\section*{Recoil at order $(Z\alpha)^4$: the Barker--Glover formula}

\subsection*{Premises and conventions}

A particle of mass $m$ and charge $-e$ is bound to a nucleus of mass $M$ and charge $Ze$. We seek the levels through order $(Z\alpha)^4$ at arbitrary $m/M$. Units are $\hbar=c=1$, with $\alpha=e^2/4\pi$. Energies include the rest masses and refer to the centre-of-mass frame, where the particle has momentum $\mathbf p$ and the nucleus $-\mathbf p$. The vector $\mathbf r$ points from the nucleus to the particle, $\hat{\mathbf r}=\mathbf r/r$ and $\mathbf L=\mathbf r\times\mathbf p$. Repeated Cartesian indices are summed.

\begin{itemize}
\item[(P1)] Both bodies are point Dirac particles of spin $1/2$, without anomalous magnetic moments. They are distinguishable and do not annihilate.
\item[(P2)] The interaction is one-photon exchange in Coulomb gauge between free positive-energy spinors. The transverse photon propagator is taken at zero energy transfer. No loops are included.
\item[(P3)] $Z\alpha\ll1$. The kinetic energy and the interaction are expanded to relative second order in $p/m$ and $p/M$, and the corrections are treated in first-order perturbation theory.
\item[(P4)] The Hamiltonian is averaged over the nuclear spin. This removes the hyperfine interaction and defines the fine-structure levels $E_{nlj}$.
\end{itemize}

The masses enter through
\begin{equation}
M_t=m+M,\quad \mu=\frac{mM}{M_t},\quad x=\frac{\mu}{m},\quad y=\frac{\mu}{M},\quad \eta=xy=\frac{\mu}{M_t}.
\end{equation}
Since $x+y=1$, squaring and cubing give
\begin{equation}\label{mass}
x^2+y^2=1-2\eta,\qquad x^3+y^3=1-3\eta,\qquad x^2+2xy=1-y^2 .
\end{equation}

Let $\boldsymbol\sigma$ be the Pauli matrices of the particle and $\mathbf J=\mathbf L+\boldsymbol\sigma/2$. The Dirac quantum number is
\begin{equation}
\kappa=\begin{cases}-(l+1), & j=l+\frac12,\\ l, & j=l-\frac12 .\end{cases}
\end{equation}
The eigenvalue of $\boldsymbol\sigma\cdot\mathbf L$ is $j(j+1)-l(l+1)-\frac34$, which equals $l$ in the first case and $-(l+1)$ in the second. In both cases
\begin{equation}\label{kappa}
|\kappa|=j+\tfrac12,\qquad \kappa(\kappa+1)=l(l+1),\qquad \boldsymbol\sigma\cdot\mathbf L=-(\kappa+1).
\end{equation}
Inserting $j+\frac12=l+1$ or $j+\frac12=l$ also gives
\begin{equation}\label{jl}
\frac1{j+\frac12}-\frac1{l+\frac12}=\frac1{\kappa(2l+1)} .
\end{equation}

\subsection*{The one-photon kernel}

Let the particle scatter from $\mathbf p$ to $\mathbf p'$, with $\mathbf q=\mathbf p'-\mathbf p$. Plane waves are normalised to $(2\pi)^3\delta^3(\mathbf p'-\mathbf p)$. By (P2),
\begin{equation}\label{kernel}
\begin{aligned}
H&=\sqrt{m^2+p^2}+\sqrt{M^2+p^2}+V,\\
\langle\mathbf p'|V|\mathbf p\rangle&=-\frac{4\pi Z\alpha}{q^2}\left[\rho_1\rho_2-\mathbf v_{1\perp}\cdot\mathbf v_{2\perp}\right].
\end{aligned}
\end{equation}
Here $\rho=u^\dagger(\mathbf p')u(\mathbf p)$ and $\mathbf v=u^\dagger(\mathbf p')\gamma^0\boldsymbol\gamma\,u(\mathbf p)$ are the charge and current matrix elements per unit charge. Index 1 denotes the particle; index 2 denotes the nucleus, with its own mass and momenta. The transverse part is $\mathbf v_\perp=\mathbf v-\mathbf q\,(\mathbf q\cdot\mathbf v)/q^2$.

In the Dirac representation $\gamma^0\boldsymbol\gamma$ has $\boldsymbol\sigma$ in both off-diagonal blocks. With $E_p=\sqrt{m^2+p^2}$ and a unit two-spinor $\chi$, the spinor normalised to $u^\dagger u=1$ is, through second order in $p/m$,
\begin{equation}
u(\mathbf p)=\sqrt{\frac{E_p+m}{2E_p}}
\begin{pmatrix}\chi\\ \dfrac{\boldsymbol\sigma\cdot\mathbf p}{E_p+m}\chi\end{pmatrix}
\simeq\left(1-\frac{p^2}{8m^2}\right)
\begin{pmatrix}\chi\\ \dfrac{\boldsymbol\sigma\cdot\mathbf p}{2m}\chi\end{pmatrix}.
\end{equation}
Use $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$ and $\mathbf p'\times\mathbf p=\mathbf q\times\mathbf p$. As matrices between two-spinors,
\begin{align}
\rho_1&=1-\frac{p^2+p'^2}{8m^2}+\frac{(\boldsymbol\sigma\cdot\mathbf p')(\boldsymbol\sigma\cdot\mathbf p)}{4m^2}
=1-\frac{q^2}{8m^2}+\frac{i\boldsymbol\sigma\cdot(\mathbf q\times\mathbf p)}{4m^2},\\
\mathbf v_1&=\frac{\boldsymbol\sigma(\boldsymbol\sigma\cdot\mathbf p)+(\boldsymbol\sigma\cdot\mathbf p')\boldsymbol\sigma}{2m}
=\frac{\mathbf p+\mathbf p'+i\boldsymbol\sigma\times\mathbf q}{2m}.
\end{align}
The nuclear elements follow on replacing $m$ by $M$, reversing all momenta and using the nuclear Pauli matrices. The kernel is linear in $\rho_2$ and $\mathbf v_2$, and Pauli matrices are traceless. The average (P4) therefore deletes the terms containing the nuclear spin:
\begin{equation}
\rho_2\to1-\frac{q^2}{8M^2},\qquad \mathbf v_2\to-\frac{\mathbf p+\mathbf p'}{2M}.
\end{equation}
Since $\mathbf p+\mathbf p'=2\mathbf p+\mathbf q$, its transverse part is $2\mathbf p_\perp$. The vector $\boldsymbol\sigma\times\mathbf q$ is already transverse. Hence
\begin{equation}
\mathbf v_{1\perp}\cdot\mathbf v_{2\perp}=-\frac{p_\perp^2}{mM}-\frac{i\boldsymbol\sigma\cdot(\mathbf q\times\mathbf p)}{2mM},
\qquad p_\perp^2=p^2-\frac{(\mathbf p\cdot\mathbf q)^2}{q^2}.
\end{equation}
Insert these into \eqref{kernel} and keep terms through second order in the momenta inside the bracket:
\begin{equation}\label{Vq}
\begin{aligned}
\langle\mathbf p'|V|\mathbf p\rangle=-\frac{4\pi Z\alpha}{q^2}\Big[&1-\frac{q^2}{8}\Big(\frac1{m^2}+\frac1{M^2}\Big)+\frac{p_\perp^2}{mM}\\
&+i\boldsymbol\sigma\cdot(\mathbf q\times\mathbf p)\Big(\frac1{4m^2}+\frac1{2mM}\Big)\Big].
\end{aligned}
\end{equation}

\subsection*{The Breit Hamiltonian}

A function of $\mathbf q$ times a polynomial in $\mathbf p$ is the matrix element of a function of $\mathbf r$, with the polynomial in $\mathbf p=-i\nabla$ standing to its right. The function of $\mathbf r$ is obtained with $\int d^3q\,(2\pi)^{-3}e^{i\mathbf q\cdot\mathbf r}$, under which $i\mathbf q$ becomes $\nabla$:
\begin{equation}
1\to\delta^3(\mathbf r),\qquad \frac{4\pi}{q^2}\to\frac1r,\qquad \frac{4\pi i\mathbf q}{q^2}\to-\frac{\mathbf r}{r^3}.
\end{equation}
From $\nabla^2r=2/r$ we have $\nabla^2(\frac12\partial_i\partial_jr)=\partial_i\partial_j(1/r)$. Thus $4\pi q_iq_j/q^4$ goes into $\frac12\partial_i\partial_jr=(\delta_{ij}-\hat r_i\hat r_j)/2r$, and
\begin{equation}
\frac{4\pi}{q^2}\Big(\delta_{ij}-\frac{q_iq_j}{q^2}\Big)\to\frac{\delta_{ij}+\hat r_i\hat r_j}{2r}.
\end{equation}
The left side is transverse, so the right side has zero divergence. One factor $p_i$ may therefore be moved through it to the left.

Transform \eqref{Vq}, and expand $\sqrt{m^2+p^2}\simeq m+p^2/2m-p^4/8m^3$ and likewise for $M$. This gives the Breit Hamiltonian averaged over the nuclear spin:
\begin{equation}\label{breit}
\begin{aligned}
H={}&M_t+\frac{p^2}{2\mu}-\frac{Z\alpha}{r}-\frac{p^4}{8}\Big(\frac1{m^3}+\frac1{M^3}\Big)
+\frac{\pi Z\alpha}{2}\Big(\frac1{m^2}+\frac1{M^2}\Big)\delta^3(\mathbf r)\\
&-\frac{Z\alpha}{2mM}\,p_i\frac{\delta_{ij}+\hat r_i\hat r_j}{r}p_j
+Z\alpha\Big(\frac1{4m^2}+\frac1{2mM}\Big)\frac{\boldsymbol\sigma\cdot\mathbf L}{r^3}.
\end{aligned}
\end{equation}
The four corrections are the kinetic, Darwin, orbit--orbit and spin--orbit terms.

From now on measure lengths in $1/(\mu Z\alpha)$ and momenta in $\mu Z\alpha$, keeping the letters $r$ and $p$. Each correction then carries the factor $\mu(Z\alpha)^4$:
\begin{equation}\label{scaled}
H=M_t+\mu(Z\alpha)^2h_0+\mu(Z\alpha)^4h_1,\qquad h_0=\frac{p^2}{2}-\frac1r .
\end{equation}
The mass factors become $x^3+y^3$, $x^2+y^2$, $xy$ and $x^2+2xy$. By \eqref{mass},
\begin{equation}\label{h1}
h_1=-\frac{1-3\eta}{8}p^4+\frac{\pi(1-2\eta)}{2}\delta^3(\mathbf r)
-\frac\eta2\,p_i\frac{\delta_{ij}+\hat r_i\hat r_j}{r}p_j
+\frac{1-y^2}{4}\frac{\boldsymbol\sigma\cdot\mathbf L}{r^3}.
\end{equation}

The eigenvalues of $h_0$ are $\varepsilon=-1/2n^2$, with $l=0,\dots,n-1$. The first three terms of $h_1$ are spin-independent scalars, and the fourth commutes with $L^2$, $J^2$ and $J_z$. Within a shell $n$, each set $(l,j,m_j)$ occurs once. So $h_1$ is diagonal within the shell in the basis $|nljm_j\rangle$, and degenerate perturbation theory reduces to expectation values in these states $\psi$.

\subsection*{Radial expectation values}

Write the normalised radial function as $\phi(r)/r$, and give the Coulomb term a variable strength $z$:
\begin{equation}\label{radial}
\phi''=2(U-\varepsilon)\phi,\qquad U=\frac{l(l+1)}{2r^2}-\frac zr,\qquad \varepsilon=-\frac{z^2}{2(n_r+l+1)^2}.
\end{equation}
The eigenvalue holds for real $l\ge0$, with $n_r$ the number of radial nodes and $n=n_r+l+1$. Apply the Hellmann--Feynman theorem to $z$ and to $l$ at fixed $n_r$, then set $z=1$:
\begin{equation}\label{r12}
\Big\langle\frac1r\Big\rangle=\frac1{n^2},\qquad \Big\langle\frac1{r^2}\Big\rangle=\frac1{n^3(l+\frac12)}.
\end{equation}

Next multiply \eqref{radial} by $\phi'$ and integrate from $0$ to $\infty$. The left side gives $-\frac12\phi'(0)^2$. The right side is $\int(U-\varepsilon)(\phi^2)'\,dr=-\langle U'\rangle$; the boundary term vanishes because $\phi\propto r^{l+1}$ at the origin. Hence
\begin{equation}
\tfrac12\phi'(0)^2=\Big\langle\frac1{r^2}-\frac{l(l+1)}{r^3}\Big\rangle .
\end{equation}
For $l=0$ the centrifugal term is absent and $|\psi(0)|^2=\phi'(0)^2/4\pi$. For $l\ge1$ both $\phi'(0)$ and $\psi(0)$ vanish. Therefore
\begin{equation}\label{r3}
|\psi(0)|^2=\frac{\delta_{l0}}{\pi n^3},\qquad
\Big\langle\frac1{r^3}\Big\rangle=\frac1{n^3\,l(l+\frac12)(l+1)}\quad(l\ge1).
\end{equation}

Introduce the abbreviations
\begin{equation}
\mathcal A=\frac1{n^3(l+\frac12)},\qquad \mathcal D=\frac{\delta_{l0}}{n^3},\qquad \mathcal B=\frac{1-\delta_{l0}}{n^3\kappa(2l+1)} .
\end{equation}
They obey
\begin{equation}\label{ABD}
\mathcal A+\mathcal B-\mathcal D=\frac1{n^3(j+\frac12)} .
\end{equation}
For $l\ge1$ this is \eqref{jl}. For $l=0$, $j=\frac12$, it reads $2/n^3+0-1/n^3=1/n^3$.

\subsection*{The four corrections}

\paragraph{Kinetic term.} The Schr\"odinger equation gives $p^2\psi=2(\varepsilon+1/r)\psi$. The expectation value of $p^4$ is the squared norm of this function. With \eqref{r12},
\begin{equation}
\langle p^4\rangle=4\Big(\frac1{4n^4}-\frac1{n^4}+\mathcal A\Big)=4\mathcal A-\frac3{n^4}.
\end{equation}
Its contribution to $\langle h_1\rangle$ is
\begin{equation}\label{kin}
e_{\rm kin}=-(1-3\eta)\Big(\frac{\mathcal A}2-\frac3{8n^4}\Big).
\end{equation}

\paragraph{Darwin term.} By \eqref{r3}, $\pi\langle\delta^3(\mathbf r)\rangle=\mathcal D$, so
\begin{equation}\label{dar}
e_{\rm D}=(1-2\eta)\frac{\mathcal D}2 .
\end{equation}

\paragraph{Orbit--orbit term.} Let the left momentum act on the bra:
\begin{equation}
W\equiv\Big\langle p_i\frac{\delta_{ij}+\hat r_i\hat r_j}{r}p_j\Big\rangle
=\int\frac{|\nabla\psi|^2+|\partial_r\psi|^2}{r}\,d^3r .
\end{equation}
Call the first integral $\mathcal G=\int|\nabla\psi|^2r^{-1}d^3r$. The Schr\"odinger equation implies
\begin{equation}
|\nabla\psi|^2=\tfrac12\nabla^2|\psi|^2+2\Big(\varepsilon+\frac1r\Big)|\psi|^2 .
\end{equation}
Divide by $r$, integrate, and use $\nabla^2(1/r)=-4\pi\delta^3(\mathbf r)$ in the first term:
\begin{equation}
\mathcal G=-2\pi|\psi(0)|^2+2\varepsilon\Big\langle\frac1r\Big\rangle+2\Big\langle\frac1{r^2}\Big\rangle=-2\mathcal D-\frac1{n^4}+2\mathcal A .
\end{equation}
The second integral is $\mathcal G$ minus the contribution of the angular gradient. That contribution is zero for $l=0$, and is $l(l+1)\langle r^{-3}\rangle=\mathcal A$ for $l\ge1$. Since $\mathcal A=2\mathcal D$ at $l=0$, both cases are covered by $\mathcal A-2\mathcal D$. Thus
\begin{equation}
W=2\mathcal G-(\mathcal A-2\mathcal D)=3\mathcal A-\frac2{n^4}-2\mathcal D,
\end{equation}
and the contribution $-\eta W/2$ is
\begin{equation}\label{oo}
e_{\rm oo}=-\eta\Big(\frac{3\mathcal A}2-\frac1{n^4}-\mathcal D\Big).
\end{equation}

\paragraph{Spin--orbit term.} For $l=0$, $\mathbf L\psi=0$ and the term vanishes. For $l\ge1$, \eqref{kappa} and \eqref{r3} give
\begin{equation}
\Big\langle\frac{\boldsymbol\sigma\cdot\mathbf L}{r^3}\Big\rangle=-\frac{\kappa+1}{n^3\kappa(\kappa+1)(l+\frac12)}=-\frac2{n^3\kappa(2l+1)} .
\end{equation}
Both cases equal $-2\mathcal B$, so
\begin{equation}\label{so}
e_{\rm so}=-(1-y^2)\frac{\mathcal B}2 .
\end{equation}

\subsection*{The sum}

Add \eqref{kin}, \eqref{dar}, \eqref{oo} and \eqref{so}, and sort by mass factor:
\begin{equation}
\begin{aligned}
\langle h_1\rangle={}&\frac3{8n^4}-\frac{\mathcal A+\mathcal B-\mathcal D}{2}+y^2\frac{\mathcal B}2\\
&+\eta\Big[\Big(\frac{3\mathcal A}2-\frac9{8n^4}\Big)-\mathcal D-\Big(\frac{3\mathcal A}2-\frac1{n^4}-\mathcal D\Big)\Big].
\end{aligned}
\end{equation}
In the square bracket $\mathcal A$ and $\mathcal D$ cancel, leaving $-1/8n^4$, which is independent of $l$ and $j$. The combination $\mathcal A+\mathcal B-\mathcal D$ is given by \eqref{ABD}. Restore the scales of \eqref{scaled}, with $\eta=\mu/M_t$ and $y=\mu/M$:
\begin{equation}\label{expanded}
\begin{aligned}
E_{nlj}={}&M_t-\frac{\mu(Z\alpha)^2}{2n^2}+\mu(Z\alpha)^4\Big[\frac3{8n^4}-\frac1{2n^3(j+\frac12)}\Big]\\
&-\frac{\mu^2(Z\alpha)^4}{8n^4M_t}+\frac{(1-\delta_{l0})(Z\alpha)^4\mu^3}{2n^3M^2\kappa(2l+1)} .
\end{aligned}
\end{equation}

\subsection*{Expression through the Dirac energy}

The Dirac energy of a particle in a fixed point Coulomb field, in units of its mass and for $Z\alpha<1$, is
\begin{equation}
f=\Big[1+\frac{(Z\alpha)^2}{N^2}\Big]^{-1/2},\qquad N=n-|\kappa|+\sqrt{\kappa^2-(Z\alpha)^2}.
\end{equation}
Expanding the root gives $N=n-(Z\alpha)^2/2|\kappa|+O((Z\alpha)^4)$, so
\begin{equation}
t\equiv\frac{(Z\alpha)^2}{N^2}=\frac{(Z\alpha)^2}{n^2}+\frac{(Z\alpha)^4}{n^3|\kappa|}+O((Z\alpha)^6).
\end{equation}
With $(1+t)^{-1/2}=1-t/2+3t^2/8+O(t^3)$ and $|\kappa|=j+\frac12$,
\begin{align}
f-1&=-\frac{(Z\alpha)^2}{2n^2}+(Z\alpha)^4\Big[\frac3{8n^4}-\frac1{2n^3(j+\frac12)}\Big]+O((Z\alpha)^6),\\
(f-1)^2&=\frac{(Z\alpha)^4}{4n^4}+O((Z\alpha)^6).
\end{align}
Through order $(Z\alpha)^4$, the second and third terms of \eqref{expanded} therefore make up $\mu(f-1)$, and the fourth is $-\mu^2(f-1)^2/2M_t$. This gives the Barker--Glover formula:
\begin{equation}\label{BG}
\boxed{E_{nlj}=M_t+\mu(f-1)-\frac{\mu^2(f-1)^2}{2M_t}
+\frac{(1-\delta_{l0})(Z\alpha)^4\mu^3}{2n^3M^2\kappa(2l+1)}}
\end{equation}
It holds under (P1)--(P4), as an equality of expansions through order $(Z\alpha)^4$. No expansion in $m/M$ was made. We call its last term the Barker--Glover term.

\subsection*{Consequences}

\paragraph{Fixed nucleus.} For $M\to\infty$ at fixed $m$, $\mu\to m$ and the last two terms of \eqref{BG} vanish. Then $E_{nlj}-M\to mf$, the Dirac energy.

\paragraph{Splitting at equal $j$.} The function $f$ is fixed by $n$ and $j$, so the Barker--Glover term is what separates the levels $l=j\pm\frac12$ when both occur in a shell. Inserting $\kappa=\pm(j+\frac12)$ gives
\begin{equation}
E_{n,j+1/2,j}-E_{n,j-1/2,j}=\frac{\mu^3(Z\alpha)^4}{2n^3M^2}\times
\begin{cases}1/3, & j=\frac12,\\ 1/[j(j+1)], & j\ge\frac32 .\end{cases}
\end{equation}

\paragraph{Origin of $1-\delta_{l0}$.} The Darwin term of the nucleus, proportional to $1/M^2$ in \eqref{breit}, contributes $y^2\mathcal D/2$ to $\langle h_1\rangle$. Without it, $y^2\mathcal B/2$ would become $y^2(\mathcal B-\mathcal D)/2$. Since $\kappa(2l+1)=-1$ at $l=0$, we have $\mathcal B-\mathcal D=1/[n^3\kappa(2l+1)]$ for every $l$. The factor $1-\delta_{l0}$ is thus due to the Darwin term of the spin-$1/2$ nucleus.

\paragraph{Fine structure.} At fixed $n$ and $l\ge1$, the dependence on $j$ resides in \eqref{so}. The values of $1/\kappa$ for $j=l+\frac12$ and $j=l-\frac12$ differ by $-(2l+1)/[l(l+1)]$. Hence
\begin{equation}\label{fs}
\Delta E=E_{n,l,l+1/2}-E_{n,l,l-1/2}=\frac{\mu(Z\alpha)^4}{2n^3l(l+1)}\Big(1-\frac{\mu^2}{M^2}\Big).
\end{equation}
The 1 in the bracket comes from $\mu(f-1)$, and $-\mu^2/M^2$ from the Barker--Glover term. The term $-\mu^2(f-1)^2/2M_t$ shifts both levels equally at this order.

The shift of order $(Z\alpha)^4$, in units of $\mu(Z\alpha)^4$, is plotted against $m/M$ for the two levels with $n=2$, $l=1$, from the full formula \eqref{BG} and from the Dirac term $\mu(f-1)$ alone. The two agree for $m\ll M$, while at $m=M$ the full interval is only $3/4$ of the Dirac one. For $m\gg M$ the factor $1-\mu^2/M^2$ tends to zero, and the two levels, averaged over the nuclear spin, merge.

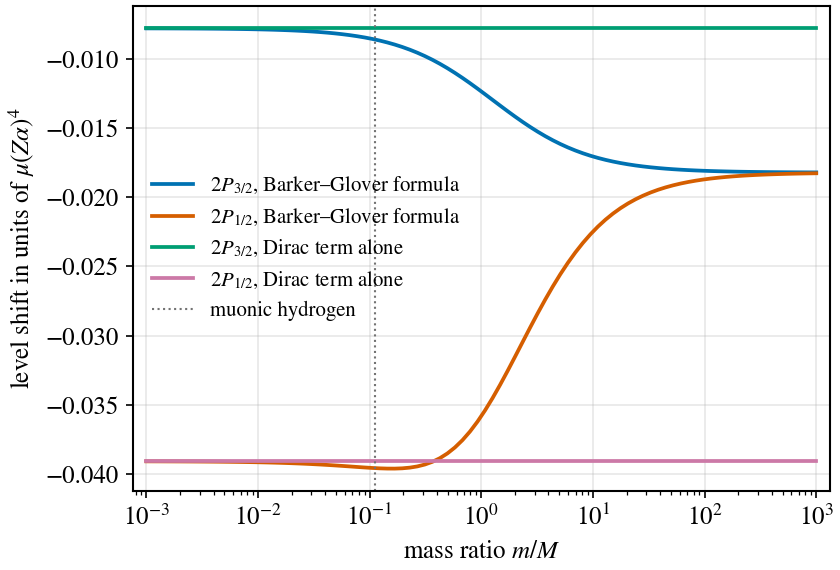

\subsection*{Illustration: the 2P fine structure of muonic hydrogen}

Model the atom by two point Dirac particles obeying (P1)--(P4). Take $Z=1$, the proton mass for $M$, and an assumed round muon mass $m=207\,m_e$, where $m_e$ is the electron mass. The numbers below belong to this model. With $M=1836.15\,m_e$ and $1/\alpha=137.036$,
\begin{equation}
\mu=186.03\,m_e,\quad y=0.1013,\quad \eta=0.09105,\quad \mu\alpha^4=269.56\ \mathrm{meV}.
\end{equation}

For $n=2$, $l=1$ we have $\mathcal A=1/12$ and $\mathcal D=0$, so the Darwin term vanishes. The level $2P_{1/2}$ has $\kappa=1$ and $\mathcal B=1/24$; the level $2P_{3/2}$ has $\kappa=-2$ and $\mathcal B=-1/48$. The table lists the shifts of order $\alpha^4$ in meV. The upper block uses \eqref{kin}, \eqref{oo} and \eqref{so}, multiplied by $\mu\alpha^4$. The lower block uses the last three terms of \eqref{expanded}. The two totals agree.

\begin{center}
\begin{tabular}{lrr}
\hline
Contribution & $2P_{1/2}$ & $2P_{3/2}$\\
\hline
Kinetic & $-3.5717$ & $-3.5717$\\
Orbit--orbit & $-1.5340$ & $-1.5340$\\
Spin--orbit & $-5.5582$ & $2.7791$\\
Total & $-10.6639$ & $-2.3265$\\
\hline
Dirac term with reduced mass & $-10.5298$ & $-2.1060$\\
Recoil term in $1/M_t$ & $-0.1917$ & $-0.1917$\\
Barker--Glover term & $0.0576$ & $-0.0288$\\
Total & $-10.6639$ & $-2.3265$\\
\hline
\end{tabular}
\end{center}

The Barker--Glover term raises $2P_{1/2}$ by $\mu^3\alpha^4/48M^2$ and lowers $2P_{3/2}$ by $\mu^3\alpha^4/96M^2$. It reduces the interval by the fraction $\mu^2/M^2$, here $1.03$\,\%. By \eqref{fs}, the $2P$ fine structure of the model is
\begin{equation}
\Delta E=\frac{\mu\alpha^4}{32}-\frac{\mu^3\alpha^4}{32M^2}
=(8.4238-0.0865)\ \mathrm{meV}=8.3374\ \mathrm{meV}.
\end{equation}